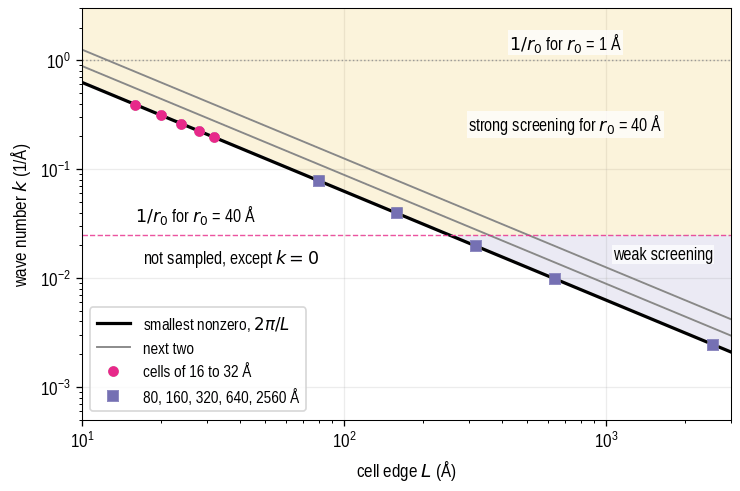

For a charged defect in a bulk crystal, the finite-size correction is routine. In a cubic cell of edge $L$ with a neutralizing background, the leading error is $-2.837\,q^2/(2\varepsilon L)$, where $q$ is the defect charge (Gaussian units) and $\varepsilon$ the dielectric constant. Higher powers of $1/L$ follow, and a short series fitted to a few cells is often adequate. Now put the charge on a polarizable monolayer, modelled as a thin sheet with linear, local response, and again scale all three cell edges together.

**What carries over: the empty region**

The black line belongs to both systems. A periodic cell samples no nonzero wave number below $2\pi/L$, whether it holds a crystal or a layer. The isolated energy is an integral over all $k$, so in both cases the blank region under the line has to be supplied by extrapolation.

In the bulk this is easy. At wave numbers well below the inverse atomic distances, the screening is one constant, $\varepsilon$. The unsampled region is screened just like the lowest sampled points, and a larger cell meets no new dielectric behaviour on its way down the line.

**What changes: the region has contents**

An isolated sheet reduces the potential of an in-plane charge wave by the factor $1+r_0k$, where the length $r_0$ measures its polarizability per area. The dashed line marks $k=1/r_0$ for an assumed $r_0=40$ Å. There the factor is 2; it grows above the line and tends to 1 below it. The change is gradual, so the line marks a scale and not a threshold.

Look at the magenta points, which are cells of ordinary size. The last of them sits near $k=0.2$ Å$^{-1}$, so even its longest sampled wave is screened by a factor of about $1+40\times0.2=9$. For the first point, near 0.4 Å$^{-1}$, the factor is about 17. Enlarging the cell across this group therefore changes the screening of the longest wave nearly twofold, while in the bulk it would stay the same.

The whole range below the dashed line lies in the blank region for these cells. Their only sample from it is $k=0$, the in-plane average, whose field is perpendicular to the sheet and is not screened by it. How much energy belongs to that range? With $q^2=14.40$ eV Å for one elementary charge, and a charge width of 2 Å that hardly matters at such small $k$,

$$
\frac{q^2}{2}\int_0^{1/r_0}\frac{dk}{1+r_0k}=\frac{q^2\ln 2}{2r_0}\approx0.125\ \text{eV}.
$$

That is a quarter of the isolated sheet's 0.502 eV. It is not itself the extrapolation error, since a discrete sum represents some of this range through its neighbouring points. It does show that the range is too important to be filled in carelessly.

**The power series, seen on the plot**

The expansion in $1/L$ rests on expanding the screening about $k=0$:

$$
\frac{1}{1+r_0k}=1-r_0k+(r_0k)^2-\dots
$$

At the last magenta point $r_0k\approx8$. The first three terms add up to $1-8+64=57$, where the function is $1/9$. A fit can still pass smoothly through the energies, but its coefficients are then not those of the large-cell series.

The dotted line offers a limit much closer to the bulk case: the same sheet with $r_0=1$ Å. All the magenta points now lie on the weak-screening side. At the last one the same three terms give $1-0.2+0.04=0.84$, against $1/1.2=0.83$. The energies agree with this picture. A second-order fit in $1/L$ to these five cells misses the isolated value by $+0.02$ eV for $r_0=1$ Å and by $-0.15$ eV for $r_0=40$ Å. In the latter case the largest fit residual is below half a meV.

**Where the familiar law returns**

Follow the black line down to its crossing with the dashed one and read the cell edge there. This is the length with which $L$ must be compared. The grey lines cross later, at $\sqrt2$ and 2 times that edge, so a cell just past the first crossing has only its four shortest in-plane wave vectors in the weak-screening region.

The blue squares on either side of the first crossing show what this means for a fit. For a layer given a thickness of 6 Å, second-order fits to five cells between $L_{\max}/2$ and $L_{\max}$ miss by $-0.021$ eV when $L_{\max}$ is the last square above the dashed line, and by $-0.006$ eV when it is the first below.

Far down the line the bulk result comes back with one alteration. At the last square $r_0k$ is only about 0.1, and as it tends to zero the layer's screening disappears. The leading error becomes $-2.837\,q^2/(2L)$: the cubic Madelung number survives, but the $\varepsilon$ beneath it is gone. The layer's polarizability enters first at order $1/L^2$, with a coefficient proportional to $r_0$. A more polarizable layer thus leaves the leading law untouched and pushes the cells in which it can be seen further to the right.